Dear colleague,

The curvature and the grain size of a film whose grain growth has been stopped by its own stress determine two properties of its grain boundaries: the energy $g$ and the excess volume $v$, both per unit boundary area, so that $v$ is a length. Below I derive the relations, solve them for $g$ and $v$ with readings on two nanocrystalline nickel films, and follow the errors of the readings into the results. The readings are made up for this exercise and rounded as data are, so the inferred values belong to the model and are not measured properties of nickel.

\paragraph{The readings.}
Both films are held at room temperature after deposition. Film A was read after its grain size and curvature had stopped changing. Film B starts with coarser grains and was read while they were still growing. In the table $h$ is the film thickness, $d_0$ the initial grain size, $d$ the grain size at the reading, and $\kappa$ the curvature acquired since the end of deposition, positive when the film side is concave. The errors are independent standard deviations.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Film A (stopped) & Film B (growing) \\
\hline
$h$ (nm) & $20.0\pm0.4$ & $20.0\pm0.4$ \\
$d_0$ (nm) & $2.00\pm0.04$ & $12.0\pm0.3$ \\
$d$ (nm) & $2.90\pm0.06$ & $60\pm3$ \\
$\kappa$ (m$^{-1}$) & $0.093\pm0.001$ & $0.038\pm0.001$ \\
\hline
\end{tabular}
\end{center}

The two substrates are pieces of one wafer and share one thickness reading, $h_s=0.200\pm0.002$ mm. For their biaxial modulus I assume the model value $M_s=180$ GPa and assign it no error.

\paragraph{The model.}
I take each film to be a layer of square columnar grains of side $d$, with boundaries running through its thickness. All grains have the same size, which I treat as a continuous variable that increases as long as this lowers the free energy. The substrate fixes the in-plane dimensions of the film, the top surface is free of traction, and the film is unstressed at $d=d_0$. It responds by linear elasticity with the constants of the crystal: there is no plastic flow, sliding or cracking, and no atoms enter the boundaries from the surface. The parameters $g$ and $v$ are positive, independent of grain size and strain, and the same in both films. The energies and stresses of the surface and of the interface with the substrate do not change. Tension counts as positive, and the strain is taken to first order in $v/d_0$.

A line of length $L$ in the film plane, parallel to a grain edge, crosses $L/d$ boundaries, each of which adds $v$ to its unstressed length. Growth from $d_0$ to $d$ removes $L\Delta$ of these boundaries, where
\begin{equation}
\Delta=\frac{1}{d_0}-\frac{1}{d},\qquad 0\le\Delta<\frac{1}{d_0}.
\end{equation}
A free film would shorten by $vL\Delta$. The substrate prevents this in both in-plane directions, which produces an equal biaxial elastic strain $\varepsilon$ and stress $\sigma$,
\begin{equation}
\varepsilon=v\Delta,\qquad \sigma=Mv\Delta ,
\label{eq:stress}
\end{equation}
with $M$ the biaxial modulus of the film. Each direction stores $\sigma\varepsilon/2$ per unit volume, so the elastic energy density is $M\varepsilon^2$. A grain of volume $d^2h$ has four walls of area $dh$, each shared with a neighbour, so the boundary area per unit volume is $2/d$. The part of the free energy density that changes during growth is therefore
\begin{equation}
f=2g\left(\frac{1}{d_0}-\Delta\right)+Mv^2\Delta^2,
\qquad
\frac{\mathrm{d}f}{\mathrm{d}\Delta}=-2\,(g-v\sigma).
\label{eq:energy}
\end{equation}
Growth lowers $f$ as long as $\sigma<g/v$. The parabola $f(\Delta)$ has its minimum at $\Delta=1/d_c$, where
\begin{equation}
d_c=\frac{Mv^2}{g}.
\end{equation}
This minimum lies within the allowed range of $\Delta$ if $d_0<d_c$. Growth then stops at the size $d_*$ and the stress $\sigma_*$ given by
\begin{equation}
\frac{1}{d_*}=\frac{1}{d_0}-\frac{g}{Mv^2},
\qquad
\sigma_*=\frac{g}{v}.
\label{eq:stop}
\end{equation}
The final stress depends on neither $d_0$ nor $M$. If $d_0\ge d_c$, the derivative in Eq.~\eqref{eq:energy} is negative at every finite $d$. Such grains are not stopped, and the stress approaches $Mv/d_0\le g/v$ from below as they grow.

\paragraph{Modulus and stress.}
I assume that every grain has a $\langle111\rangle$ axis along the film normal. With the in-plane strain $\varepsilon$ and the normal strain $\varepsilon_z$, the strain tensor in the cubic axes has diagonal components $(2\varepsilon+\varepsilon_z)/3$ and off-diagonal components $(\varepsilon_z-\varepsilon)/3$, whatever the rotation of the grain about the normal. The elastic energy density is
\begin{equation}
w=\frac{1}{6}(C_{11}+2C_{12})(2\varepsilon+\varepsilon_z)^2+\frac{2}{3}C_{44}(\varepsilon_z-\varepsilon)^2 .
\end{equation}
At a free surface $\varepsilon_z$ takes the value that minimises $w$, which leaves $w=M\varepsilon^2$ with
\begin{equation}
M=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}.
\end{equation}
The room-temperature values for nickel compiled by Blaschke, $C_{11}=248.1$ GPa, $C_{12}=154.9$ GPa and $C_{44}=124.2$ GPa, give $M=394$ GPa. I assign to $M$ an assumed relative error of 3.0\,\%, common to both films.

For a thin uniform film on a much thicker isotropic substrate that bends freely with small deflection, and for $M_sh_s\gg Mh$, Stoney's formula gives
\begin{equation}
\sigma=Ck,\qquad C=\frac{M_sh_s^2}{6},\qquad k=\frac{\kappa}{h}.
\end{equation}
The factor $C$ is common to the two films, whereas $k$ is measured separately for each. The readings yield $\sigma_A=5.58$ GPa and $\sigma_B=2.28$ GPa, together with $\Delta_A=0.155$ nm$^{-1}$ and $\Delta_B=0.0667$ nm$^{-1}$.

\paragraph{The inversion.}
Equation~\eqref{eq:stress} holds at every stage of growth and gives $v$. Equation~\eqref{eq:stop} holds for the stopped film and then gives $g$. For film A,
\begin{equation}
v=\frac{\sigma_A}{M\Delta_A},\qquad
g=\frac{\sigma_A^2}{M\Delta_A},\qquad
\sigma_*=\sigma_A,\qquad
d_c=\frac{1}{\Delta_A}.
\label{eq:inverse}
\end{equation}
The values are $v_A=0.0912$ nm, $g_A=0.509$ J/m$^2$ and $d_c=6.44$ nm, where the subscript A marks the film used. The critical size follows from the two grain sizes without any curvature or modulus. The initial grains of film B exceed it, in agreement with their continued growth. Film B by itself gives $v_B=\sigma_B/(M\Delta_B)=0.0868$ nm. Since it is still growing, it bounds the boundary energy without fixing it: $g>v_B\sigma_B=0.20$ J/m$^2$.

\paragraph{How the errors carry through.}
I work to first order in the errors and write $s_X$ for the standard deviation of $\delta\ln X$, that is, the relative error of $X$. Differentiating the definition of $\Delta$ gives
\begin{equation}
\delta\ln\Delta=-\frac{d}{d-d_0}\,\delta\ln d_0+\frac{d_0}{d-d_0}\,\delta\ln d .
\label{eq:amplify}
\end{equation}
The two coefficients grow without limit as $d$ approaches $d_0$. Their magnitudes are 3.22 and 2.22 for film A, against 1.25 and 0.25 for film B. They add up to $-1$, so an error of magnification common to both sizes would pass into $\Delta$ without amplification. For the independent errors of the table,
\begin{equation}
s_\Delta^2=\frac{d^2s_{d_0}^2+d_0^2s_d^2}{(d-d_0)^2},\qquad
s_k^2=s_\kappa^2+s_h^2,\qquad
s_C=2s_{h_s}.
\end{equation}
This gives $s_{\Delta A}=7.9\,\%$, $s_{\Delta B}=3.4\,\%$, $s_{kA}=2.3\,\%$, $s_{kB}=3.3\,\%$ and $s_C=2.0\,\%$. The stress of film A has the relative variance $s_\sigma^2=s_C^2+s_{kA}^2$.

The logarithmic differentials of Eq.~\eqref{eq:inverse} are
\begin{align}
\delta\ln v_A&=\delta\ln C+\delta\ln k_A-\delta\ln M-\delta\ln\Delta_A,\label{eq:dv}\\
\delta\ln g_A&=2\,\delta\ln C+2\,\delta\ln k_A-\delta\ln M-\delta\ln\Delta_A.\label{eq:dg}
\end{align}
The four terms on the right are independent, so that
\begin{align}
s_v^2&=s_\sigma^2+s_M^2+s_{\Delta A}^2,\\
s_g^2&=4s_\sigma^2+s_M^2+s_{\Delta A}^2,\\
\operatorname{cov}(\ln v_A,\ln g_A)&=2s_\sigma^2+s_M^2+s_{\Delta A}^2.
\end{align}
The relative errors are 9.0\,\% for $v_A$ and 10.4\,\% for $g_A$. The largest single contribution to both comes from the initial grain size, whose error of 2.0\,\% is amplified to 6.4\,\%.

The two estimates have the correlation coefficient 0.96, because each term in Eqs.~\eqref{eq:dv} and \eqref{eq:dg} shifts both in the same direction. The errors of $M$ and $\Delta_A$ shift them by the same factor and cancel in the ratio $g/v$, whose relative error is $s_\sigma=3.0\,\%$. Please carry the covariance along with the two values: without it you would assign 13.8\,\% to the same ratio.

\paragraph{Adding film B.}
The model requires the same $v$ in both films, so the quantity
\begin{equation}
r=\ln\frac{v_A}{v_B}=\ln\frac{k_A\Delta_B}{k_B\Delta_A},
\qquad
s_r^2=s_{kA}^2+s_{\Delta A}^2+s_{kB}^2+s_{\Delta B}^2 ,
\end{equation}
vanishes for error-free readings. Here $s_r$ is the standard deviation of $r$ itself, and both $C$ and $M$ have cancelled. The readings give $r=0.050\pm0.095$, which is compatible with zero.

Because the true value of $r$ is zero, we may subtract any multiple of it from the logarithm of an estimate $X_A$ without introducing a first-order bias. With $c_X=\operatorname{cov}(\ln X_A,r)$, the variance of $\ln X_A-\beta r$ is $s_X^2-2\beta c_X+\beta^2s_r^2$. It is least at $\beta=c_X/s_r^2$, so the combined estimate and its relative variance are
\begin{equation}
\hat X=X_A\exp\left(-\frac{c_X\,r}{s_r^2}\right),
\qquad
\hat s_X^{\,2}=s_X^2-\frac{c_X^2}{s_r^2}.
\end{equation}
The errors that $r$ shares with the estimates from film A are those of $k_A$ and $\Delta_A$. Equations~\eqref{eq:inverse}, \eqref{eq:dv} and \eqref{eq:dg} therefore give
\begin{equation}
c_v=s_{kA}^2+s_{\Delta A}^2,\quad
c_g=2s_{kA}^2+s_{\Delta A}^2,\quad
c_{\sigma_*}=s_{kA}^2,\quad
c_{d_c}=s_{\Delta A}^2 .
\end{equation}
Since $c_g-c_v=c_{\sigma_*}$ and $2c_v-c_g=c_{d_c}$, the combined estimates still obey $\sigma_*=g/v$ and $d_c=Mv^2/g$. The results are these:

\begin{center}
\begin{tabular}{lcc}
\hline
 & Film A alone & Both films \\
\hline
$v$ (nm) & $0.0912\pm0.0082$ & $0.0878\pm0.0048$ \\
$g$ (J/m$^2$) & $0.509\pm0.053$ & $0.489\pm0.034$ \\
$\sigma_*$ (GPa) & $5.58\pm0.17$ & $5.56\pm0.17$ \\
$d_c$ (nm) & $6.44\pm0.51$ & $6.22\pm0.27$ \\
\hline
\end{tabular}
\end{center}

Film B cannot fix $g$ by itself, yet it lowers the relative error of $g$ to 7.0\,\% by improving $v$. Put back into Eqs.~\eqref{eq:stress} and \eqref{eq:stop}, the combined values make film A stop at 2.95 nm with a curvature of 0.0927 m$^{-1}$, and give film B a curvature of 0.0385 m$^{-1}$ at its measured grain size. Each lies within one standard deviation of the reading.

Putting the combined values back into Eqs.~\eqref{eq:stress} and \eqref{eq:stop} also gives the final stress for any initial grain size, which I plot for $M=394$ GPa. Below $d_c=6.22$ nm growth stops at the same stress $g/v=5.56$ GPa for every $d_0$, and film A lies on this plateau; above $d_c$ the grains keep growing and the stress only approaches $Mv/d_0$. Film B is still short of that limit and lies close to the second curve, which follows growth no further than $d=60$ nm.

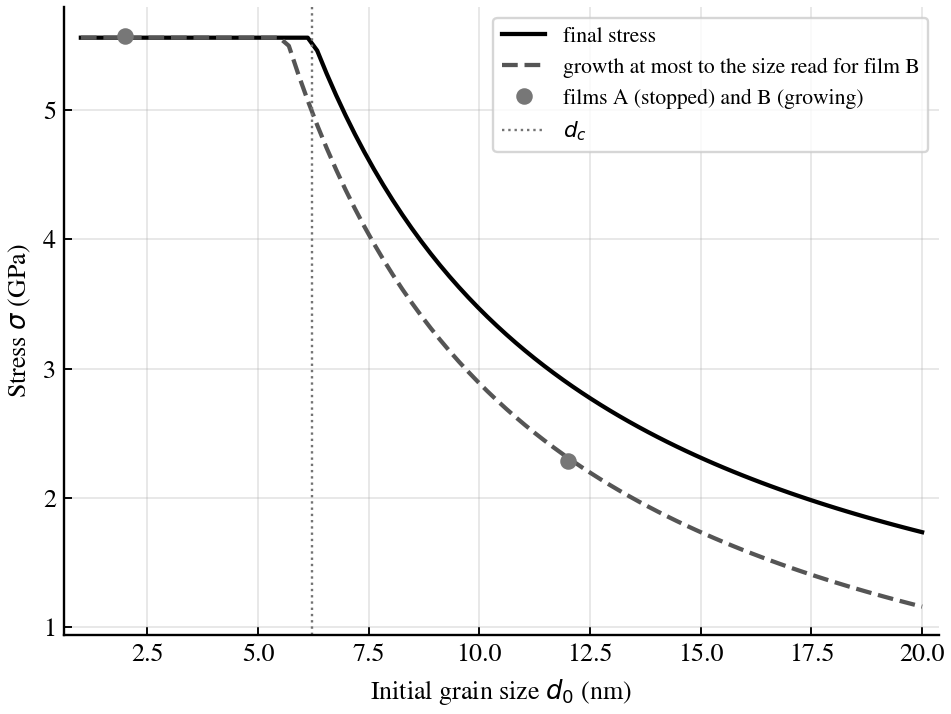

\paragraph{Errors in the premises.}
The agreement of the two films does not test the modulus. Replacing $(M,v,g)$ by $(M/\lambda,\lambda v,\lambda g)$ leaves $Mv$ and $g/v$ unchanged, and with them every reading. For grains with a $\langle100\rangle$ axis along the normal, the same minimisation over $\varepsilon_z$ gives $M=C_{11}+C_{12}-2C_{12}^2/C_{11}=210$ GPa. That texture would multiply both $v$ and $g$ by $\lambda=1.88$ and leave $\sigma_*$ and $d_c$ as they are, so you need to determine the texture separately.

Nor does the agreement test for a stress $\sigma_0$ present before growth. The elastic energy density is then $M(\sigma_0/M+v\Delta)^2$, and the derivative in Eq.~\eqref{eq:energy} keeps its form with the total stress $\sigma=\sigma_0+Mv\Delta$. For $\sigma_0<g/v$, growth stops if $d_0<Mv^2/(g-v\sigma_0)$, at the added stress $g/v-\sigma_0$. The acquired curvature measures this added stress. The inferred $v$ thus remains correct, but $v\sigma_0$ must be added to the inferred $g$. An assumed initial tension of 0.5 GPa in film A would add 0.044 J/m$^2$, more than the standard deviation of the combined estimate. A reading of the bare substrate would supply the reference curvature needed for $\sigma_0$.

Finally, the value of $g$ rests on the premise that stress stopped film A. If another obstacle halted it while $\mathrm{d}f/\mathrm{d}\Delta$ was still negative, Eq.~\eqref{eq:energy} gives $g>v\sigma_A$, and the inferred value becomes a lower bound. A third film can test this premise, because Eq.~\eqref{eq:stop} demands the same final stress for every $d_0<d_c$. At a given $d_0$, the error of the predicted final size follows from
\begin{equation}
\delta\ln d_*=-\frac{d_*}{d_c}\,\delta\ln d_c=-\frac{d_0}{d_c-d_0}\,\delta\ln d_c .
\end{equation}
An initially unstressed film of the same texture with $d_0=4.0$ nm should therefore stop at $d_*=11.2\pm0.9$ nm, under the same stress of $5.56\pm0.17$ GPa as film A, while film B should keep coarsening as its stress approaches $Mv/d_0=2.9$ GPa.

With best regards,

Your colleague in theory